\section*{Inferring surface and grain-boundary scattering from narrow-line resistivities}

\subsection*{Model}

Take a degenerate electron gas with a spherical Fermi surface, obeying the Boltzmann equation with relaxation time $\tau$. Its mean free path is $\lambda$ and its bulk resistivity $\rho_0$. The product $K=\rho_0\lambda$ is independent of $\tau$, since $\rho_0\propto1/\tau$ and $\lambda\propto\tau$.

The line has width $w$ and height $h$. Its walls reflect a fraction $p$ of the electrons specularly and the rest diffusely. Grain boundaries are planes normal to the current, randomly spaced with mean distance $D$, each with reflection probability $R$ at normal incidence. We assume
\begin{equation}
\lambda\ll w,h,\qquad \alpha=\frac{\lambda R}{D(1-R)}\ll1,
\end{equation}
and keep first-order terms, so the two losses of conductivity add.

\textbf{Walls.} Consider an electron at distance $z$ from a flat wall, moving away with direction cosine $c$ to the normal. It has travelled $z/c$ from the wall, so its drift is the bulk drift times $1-(1-p)e^{-z/(\lambda c)}$. Directions in $dc$, with $-1\le c\le1$, carry the share $\frac34(1-c^2)\,dc$ of the bulk current. The wall therefore removes the current of a layer of thickness
\begin{equation}
t=\frac34(1-p)\int_0^1dc\,(1-c^2)\int_0^\infty dz\,e^{-z/(\lambda c)}=\frac{3}{16}(1-p)\lambda .
\end{equation}
The fractional loss is $t$ times perimeter over area, $2t(1/w+1/h)$.

\textbf{Grain boundaries.} In the Mayadas--Shatzkes model the planes add a scattering rate $\alpha/(\tau|\mu|)$, where $\mu$ is the direction cosine to the line axis. They multiply the conductivity by
\begin{equation}
3\int_0^1\frac{\mu^2\,d\mu}{1+\alpha/\mu}=1-\frac32\alpha+O(\alpha^2).
\end{equation}
Adding the losses and inverting to first order gives
\begin{equation}\label{eq:rho}
\rho=\rho_0+\rho_0\lambda\left[\frac38(1-p)\left(\frac1w+\frac1h\right)+\frac32\,\frac{R}{D(1-R)}\right].
\end{equation}
At given $w$, $h$ and $D$, the increment $\rho-\rho_0$ depends on the metal through $K$, $p$ and $R$.

\subsection*{Data}

Line 1 is a model of a ruthenium interconnect; lines 2 and 3 are its companions. All values are made for the exercise, so the results describe the model metal and not real ruthenium. The lines are taken to share $\rho_0$, $\lambda$, $p$ and $R$, which are to be found.

\begin{center}
\begin{tabular}{ccccc}
\hline
Line & $w$ (nm) & $h$ (nm) & $D$ (nm) & $\rho$ ($\Omega$\,nm)\\
\hline
1 & 20 & 40 & 25 & 99.4\\
2 & 80 & 40 & 25 & 95.1\\
3 & 80 & 40 & 50 & 88.7\\
\hline
\end{tabular}
\end{center}

Here $10\,\Omega\,\mathrm{nm}=1\,\mu\Omega\,\mathrm{cm}$. Each resistivity has an independent standard uncertainty $\varepsilon=0.3\,\Omega\,\mathrm{nm}$. A band-structure result, also made up, gives $K=(400\pm40)\,\Omega\,\mathrm{nm}^2$, with an error independent of the others.

\subsection*{Inversion}

Equation~\eqref{eq:rho} is linear in three combinations of the four unknowns:
\begin{equation}\label{eq:lin}
\rho_i=\rho_0+As_i+Bg_i,\qquad A=K(1-p),\qquad B=\frac{KR}{1-R},
\end{equation}
with $s_i=\frac38(1/w_i+1/h_i)$ and $g_i=3/(2D_i)$. The table has $s_1=2s_2=2s_3$ and $g_1=g_2=2g_3$, so
\begin{equation}\label{eq:inv}
A=\frac{\rho_1-\rho_2}{s_1-s_2},\qquad B=\frac{\rho_2-\rho_3}{g_2-g_3},\qquad \rho_0=2\rho_3-\rho_1 .
\end{equation}
The scattering parameters follow as
\begin{equation}\label{eq:pR}
p=1-\frac AK,\qquad R=\frac{B}{B+K},\qquad \lambda=\frac{K}{\rho_0}.
\end{equation}
Every $K\ge A$ gives admissible $p$ and $R$ with the same resistivities, so further lines described by Eq.~\eqref{eq:rho} cannot determine $K$. Without it, the condition $p\ge0$ gives the bound $R\le B/(A+B)=0.41$ at the central values.

The product $K$ is varied in the figure, with $A=306\,\Omega\,\mathrm{nm}^2$ and $B=213\,\Omega\,\mathrm{nm}^2$ held at the values fixed by the three lines. As $K$ grows from $A$, the inferred $p$ rises from zero while $R$ falls from its bound. At every $K$ the pair reproduces the same three resistivities, and only the supplied value, marked by the vertical line, selects one pair.

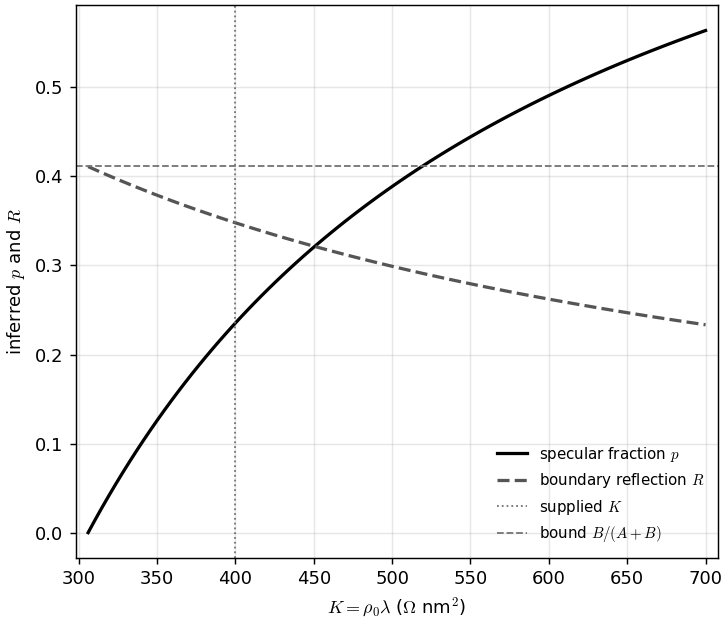

With the supplied $K$ we find $p=0.24$, $R=0.348$ and $\lambda=5.1$~nm. The expansion parameters of line 1 are then $\alpha=0.11$ and $\lambda/w=0.26$.

\subsection*{Random errors}

Treat Eq.~\eqref{eq:rho} and the dimensions as free of error. Independent variances add in Eq.~\eqref{eq:inv}, giving the standard uncertainties
\begin{equation}
\sigma_A=\frac{\sqrt2\,\varepsilon}{s_1-s_2},\qquad \sigma_B=\frac{\sqrt2\,\varepsilon}{g_2-g_3},\qquad \sigma_{\rho_0}=\sqrt5\,\varepsilon .
\end{equation}
Differentiating Eq.~\eqref{eq:pR} gives
\begin{equation}\label{eq:diff}
\delta p=-(1-p)\left(\frac{\delta A}{A}-\frac{\delta K}{K}\right),\qquad
\delta R=R(1-R)\left(\frac{\delta B}{B}-\frac{\delta K}{K}\right).
\end{equation}
Since $K$ is independent of $A$ and $B$,
\begin{equation}
\sigma_p=(1-p)\sqrt{\frac{\sigma_A^2}{A^2}+\frac{\sigma_K^2}{K^2}},\qquad
\sigma_R=R(1-R)\sqrt{\frac{\sigma_B^2}{B^2}+\frac{\sigma_K^2}{K^2}} .
\end{equation}

\begin{center}
\begin{tabular}{lcc}
\hline
Parameter & Value & Standard uncertainty\\
\hline
$\rho_0$ ($\Omega$\,nm) & 78.0 & 0.7\\
$A$ ($\Omega$\,nm$^2$) & 306 & 30\\
$B$ ($\Omega$\,nm$^2$) & 213 & 14\\
$p$ & 0.24 & 0.11\\
$R$ & 0.348 & 0.027\\
\hline
\end{tabular}
\end{center}

In line 1 the walls contribute $As_1=2(\rho_1-\rho_2)=8.6\,\Omega\,\mathrm{nm}$ and the boundaries $Bg_1=2(\rho_2-\rho_3)=12.8\,\Omega\,\mathrm{nm}$. Each has uncertainty $2\sqrt2\,\varepsilon=0.8\,\Omega\,\mathrm{nm}$, and neither depends on $K$.

\subsection*{A common width error}

Let each resistivity come from the resistance $r$ of a length $\ell$, as $\rho=rwh/\ell$, and let every width be overstated by $\delta w$. Then $\rho_i$ rises by $\rho_i\,\delta w/w_i$ and $s_i$ falls by $3\,\delta w/(8w_i^2)$. To first order, Eq.~\eqref{eq:lin} responds as if the data had shifted by
\begin{equation}
e_i=\left(\frac{\rho_i}{w_i}+\frac{3A}{8w_i^2}\right)\delta w .
\end{equation}
Equations~\eqref{eq:inv} and \eqref{eq:diff}, with $w_2=w_3$, give
\begin{equation}
\delta p=-\frac{e_1-e_2}{K(s_1-s_2)},\qquad \delta R=R(1-R)\frac{\delta w}{w_2}.
\end{equation}
An assumed offset of 0.2~nm yields $\delta p=-0.14$ and $\delta R=0.0006$. The shift in $p$ exceeds $\sigma_p$ in magnitude, while that in $R$ is below a tenth of $\sigma_R$. The term $\rho_i\,\delta w/w_i$ has the $1/w$ form of wall scattering and is read as extra diffuse reflection. Keeping $|\delta p|$ below $\sigma_p$ requires a common width error under 0.15~nm.